# Silicon depth removed per closed xenon difluoride pulse

A closed pulse brings a finite amount of XeF₂ to a silicon film and adds no more. If all of it reacts, counting atoms fixes the depth removed:

$$d=\frac{P\,V\,V_m}{2RTA}.$$

Here $V_m$ is the volume of film, voids included, that holds one mole of silicon. The guide derives this result for an amorphous silicon film whose density is reduced by voids. Each line marked **Predict** asks for the next step, and the answer follows it.

## 1. Premises and conventions

**The gas**

- The charge is pure XeF₂ vapour with no condensed part. It starts at pressure $P$ and temperature $T$ in a closed volume $V$, which also contains the film.
- All gases are ideal, and the temperature stays at $T$.
- No gas enters or leaves during the pulse. The gas volume is held at $V$ while the film recedes.

**The reaction**

- One overall reaction takes place:

$$2\,\mathrm{XeF_2(g)}+\mathrm{Si(s)}\rightarrow \mathrm{SiF_4(g)}+2\,\mathrm{Xe(g)}.$$

- XeF₂ is consumed by the film alone. No fluorine accumulates on the surface, and the products stay in the gas.

**The film**

- The film contains silicon and empty, closed voids. The solid between the voids has density $\rho_s$, and the voids take up a fraction $\phi$ of the film volume, with $0\le\phi<1$.
- The voids are spread evenly, so every slab removed from the film has the same void fraction $\phi$.
- A flat area $A$ is exposed. It recedes evenly along its normal, and $A$ stays constant until the film is cleared.

The symbol $n$ denotes an amount in moles, $M$ the molar mass of silicon, and $R$ the gas constant. Depth is positive into the film.

## 2. Count the gas

**Predict:** which property of the charge limits the silicon removed: its pressure, its volume, or a combination of the two?

The reaction consumes molecules, so the required property is the amount of XeF₂. The ideal gas law gives

$$n_0=\frac{PV}{RT}.$$

Pressure and volume enter as a product. Doubling $P$ at fixed $V$ and $T$ doubles the supply, and so does doubling $V$ at fixed $P$ and $T$. Raising $T$ at fixed $P$ and $V$ lowers the supply, because the same pressure then belongs to fewer molecules.

## 3. Follow the reaction with one variable

First check the balance of the equation. Two XeF₂ molecules bring two xenon atoms and four fluorine atoms. The products contain two free xenon atoms and one SiF₄ molecule with four fluorine atoms. One silicon atom stands on each side. All three elements are therefore conserved.

Let $\xi$ be the extent of reaction in moles, starting at zero. When the reaction advances by $\xi$, each amount changes by $\xi$ times its coefficient, with a minus sign for reactants:

| Species | Amount at extent $\xi$ |
|---|---|
| XeF₂ | $n_0-2\xi$ |
| Si in the film | $n_{\mathrm{Si},0}-\xi$ |
| SiF₄ | $\xi$ |
| Xe | $2\xi$ |

**Predict:** what is $\xi$ when the charge has reacted fully?

Full reaction means that no XeF₂ is left, so $n_0-2\xi=0$ and

$$\xi_{\mathrm{end}}=\frac{n_0}{2}.$$

The silicon row shows that the amount of silicon removed equals $\xi$. Hence

$$\Delta n_{\mathrm{Si}}=\frac{n_0}{2}=\frac{PV}{2RT}.$$

The factor 2 in the denominator is the number of XeF₂ molecules spent per silicon atom.

This step needs enough silicon. The amount in the film cannot become negative, so the charge can react fully if

$$n_{\mathrm{Si},0}\ge \frac{n_0}{2}.$$

Section 5 turns this condition into one on film thickness.

## 4. Convert silicon atoms into film volume

**Predict:** a film with voids and a film without voids lose the same number of silicon atoms. Which one loses the larger outer volume?

Take a piece of film with outer volume $\Omega$. Its voids occupy $\phi\Omega$, and its solid part occupies $(1-\phi)\Omega$. The voids are empty, so the mass of the piece is

$$m=(1-\phi)\rho_s\Omega.$$

The density of the film as a whole is this mass divided by the outer volume:

$$\rho_f=\frac{m}{\Omega}=(1-\phi)\rho_s.$$

One mole of silicon has mass $M$. The outer volume that contains it is therefore

$$V_m=\frac{M}{\rho_f}=\frac{M}{(1-\phi)\rho_s}.$$

For $\phi>0$ this volume exceeds $M/\rho_s$, the molar volume of the solid between the voids. The film with voids loses the larger outer volume.

The choice of volume matters because depth is measured from the outer surface. When the front passes through a slab, it passes through both the solid and the voids. The reaction spends XeF₂ on the solid part, while the depth counts both parts.

## 5. Convert volume into depth

The pulse removes $\Delta n_{\mathrm{Si}}$ moles of silicon, and each mole occupies an outer volume $V_m$. The removed volume is

$$\Delta\Omega=V_m\,\Delta n_{\mathrm{Si}}=\frac{PVV_m}{2RT}.$$

**Predict:** what turns this volume into a depth?

The front is flat and recedes evenly, so the removed volume is a slab of area $A$ and thickness $d$:

$$\Delta\Omega=Ad.$$

Equating the two expressions and dividing by $A$ gives

$$\boxed{d=\frac{PVV_m}{2RTA}=\frac{PVM}{2RTA(1-\phi)\rho_s}}$$

The units confirm the form. The ratio $PV/(RT)$ is an amount in moles. Multiplication by $V_m$ gives a volume, and division by $A$ gives a length.

The availability condition can now be written with the film thickness $h_f$. The film initially contains $n_{\mathrm{Si},0}=Ah_f/V_m$ moles of silicon under the exposed area. Inserting this into $n_{\mathrm{Si},0}\ge n_0/2$ gives

$$h_f\ge\frac{n_0V_m}{2A}=d.$$

The boxed formula thus applies when the calculated depth does not exceed the film thickness. If it does, silicon runs out first. The film is then cleared through $h_f$, and the unreacted XeF₂ amounts to

$$n_{\mathrm{left}}=n_0-\frac{2Ah_f}{V_m}.$$

**Predict:** at fixed charge, what happens to $d$ if the exposed area is doubled?

The removed volume stays the same and is spread over twice the area, so the depth is halved. The amount of silicon removed does not change.

## 6. Use a pressure and a volume from the same state

Suppose that the charge is first measured at pressure $P$ in a supply vessel of volume $V_s$. A valve then connects the vessel to an evacuated chamber of volume $V_c$ that holds the film. Both parts are at temperature $T$, and no XeF₂ reacts before the pressures have become equal.

The amount in the charge is conserved during the expansion. The common pressure $P_1$ therefore obeys

$$P_1(V_s+V_c)=PV_s,
\qquad
P_1=\frac{PV_s}{V_s+V_c}.$$

**Predict:** which product belongs in the depth formula if the valve stays open until all the XeF₂ has reacted?

The whole charge reacts, so either state gives the correct product: $PV_s$ before the expansion or $P_1(V_s+V_c)$ after it. Combining $P$ with $V_s+V_c$ would mix two states and count too many molecules.

Now suppose that the valve closes once the pressures are equal. The chamber then holds

$$n_c=\frac{P_1V_c}{RT}
=\frac{PV_s}{RT}\,\frac{V_c}{V_s+V_c}.$$

The rest of the charge stays in the supply vessel and cannot reach the film. In this case the product for the depth formula is $P_1V_c$. The closed volume of Section 1 is the chamber, and its starting pressure is $P_1$.

## 7. Read the depth from the pressure

Return to the single closed volume $V$ with starting pressure $P$.

**Predict:** does the total pressure fall as XeF₂ is consumed?

Add the three gas rows of the table:

$$n_{\mathrm{gas}}=(n_0-2\xi)+\xi+2\xi=n_0+\xi.$$

Each step of the reaction replaces two gas molecules with three, so the total pressure rises. At fixed $T$ and $V$,

$$p=\frac{(n_0+\xi)RT}{V}=P+\frac{\xi RT}{V}.$$

Solving for the extent gives $\xi=(p-P)V/(RT)$. The removed volume at this stage is $V_m\xi$, so the depth reached is

$$h=\frac{V_m\xi}{A}=\frac{(p-P)VV_m}{RTA}.$$

This expression has no factor 2 in the denominator, because each mole of silicon removed adds one mole of gas.

At full reaction $\xi=n_0/2$, and the final pressure is

$$p_{\mathrm{end}}=\frac32P.$$

The pressure rise is then $P/2$. Inserting it into the expression for $h$ restores the boxed formula.

## 8. Find how the depth is approached in time

Atom counting gives the final depth but no time. A rate needs further premises:

- The gas is well mixed, and the XeF₂ molecules that arrive at the surface have a Maxwell velocity distribution.
- Each XeF₂ molecule that strikes the exposed area is consumed with a constant probability $s$.

Let $m_X$ be the mass of one XeF₂ molecule and $u$ its velocity component towards the surface. With the Boltzmann constant $k_B$, the molar flux onto the surface at concentration $n/V$ is

$$J=\frac nV\int_0^\infty u\sqrt{\frac{m_X}{2\pi k_BT}}\;
e^{-m_Xu^2/(2k_BT)}\,du.$$

The integral of $u\,e^{-m_Xu^2/(2k_BT)}$ from zero to infinity is $k_BT/m_X$. Therefore

$$J=\frac nV\sqrt{\frac{k_BT}{2\pi m_X}}
=\frac{n\bar v}{4V},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m_X}},$$

where $\bar v$ is the mean molecular speed.

**Predict:** what differential equation follows for the amount $n$ of XeF₂?

The area $A$ receives $JA$ moles per unit time, and a fraction $s$ of them is consumed:

$$\frac{dn}{dt}=-sAJ=-kn,
\qquad
k=\frac{sA\bar v}{4V}.$$

With $n(0)=n_0$, the solution is $n(t)=n_0e^{-kt}$.

Each mole of XeF₂ consumed removes half a mole of silicon. The front therefore moves at

$$\frac{dh}{dt}=\frac{V_m}{2A}\,k\,n_0e^{-kt}.$$

Integration from $h(0)=0$ gives

$$h(t)=\frac{n_0V_m}{2A}\left(1-e^{-kt}\right)
=d\left(1-e^{-kt}\right).$$

For $s>0$ the exponential tends to zero at long times, and $h(t)$ tends to $d$. The probability $s$ changes the time needed but leaves the final depth unchanged.

**Predict:** a larger area lowers the final depth. Does it also lower the initial speed of the front?

Set $t=0$ in the speed and insert $k$ and $n_0$:

$$\left.\frac{dh}{dt}\right|_{0}=kd
=\frac{sA\bar v}{4V}\,\frac{PVV_m}{2RTA}
=\frac{sPV_m\bar v}{8RT}.$$

Both $A$ and $V$ cancel. The initial speed depends on how often molecules strike each unit of area. The final depth depends on how many molecules the closed volume holds for each unit of area.

## 9. Numerical illustration: an amorphous silicon film with voids

Consider a model film with an assumed solid density $\rho_s=$ 2.3 g/cm³ and an assumed void fraction $\phi=$ 0.1. The assumed reaction probability is $s=$ 0.01. The results below belong to this model.

The given conditions are:

| Quantity | Value |
|---|---|
| Starting XeF₂ pressure $P$ | 250 Pa |
| Closed gas volume $V$ | 1000 cm³ |
| Temperature $T$ | 300 K |
| Exposed area $A$ | 20 cm² |
| Film thickness $h_f$ | 500 nm |
| Hold time | 10 s |
| Mass of a silicon atom | 28.085 amu |
| Mass of a XeF₂ molecule | 169.29 amu |

**Predict:** which two quantities must be found before the depth?

They are the amount of XeF₂ and the molar volume of the film. The gas law gives

$n_0=$ 1.00 × 10⁻⁴ mol,

so full reaction removes 5.01 × 10⁻⁵ mol of silicon.

The film density is $(1-\phi)\rho_s=$ 2.07 g/cm³. The film volume per mole of silicon is

$V_m=$ 13.6 cm³/mol.

Multiplying the silicon amount by $V_m$ and dividing by $A$ gives the depth for full reaction:

**$d=$ 340 nm.**

This is less than the film thickness, so the silicon supply suffices. A thickness of 160 nm remains.

If the molar volume of the void-free solid were used instead, the result would be 306 nm. That value is too small by the factor $1-\phi$, because it leaves out the voids through which the front passes.

The hold time must now be compared with the reaction rate. The mean speed is $\bar v=$ 194 m/s, and the rate constant is $k=$ 0.969 s⁻¹. At the end of the hold, the unreacted fraction of the charge is 6.2 × 10⁻⁵. The depth then falls short of $d$ by 0.021 nm.

The three curves of depth $h$ against time $t$ start with the same slope, but a larger exposed area makes the front level off sooner and at a smaller depth. The areas are 20 cm², 40 cm² and 80 cm². Held fixed are $P=$ 250 Pa, $V=$ 1000 cm³, $T=$ 300 K, $s=$ 0.01, and the density and void fraction of the model film.

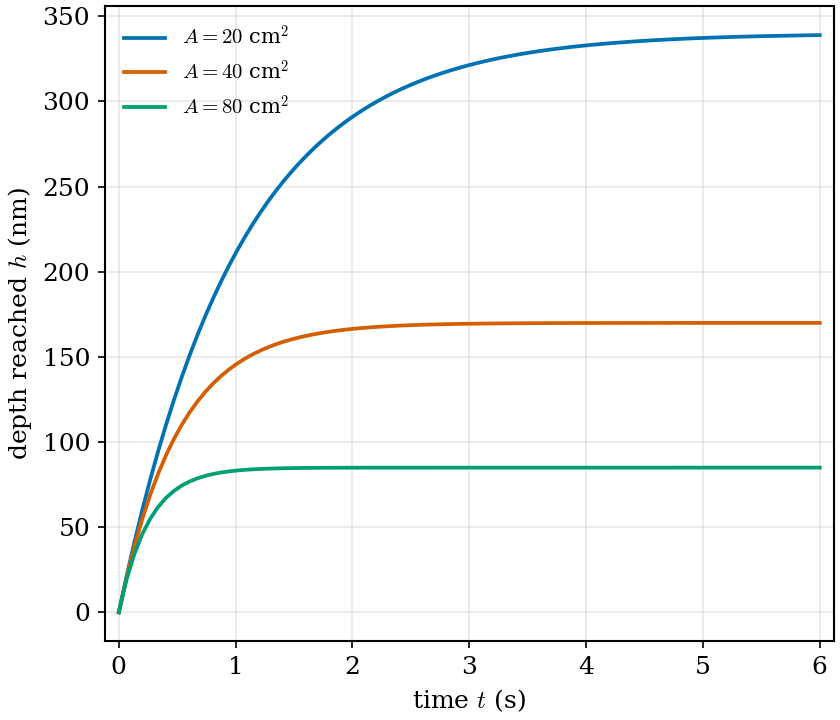

The total pressure has risen from 250 Pa to 375 Pa. Through the relation in Section 7, this rise corresponds to a removed depth of 340 nm.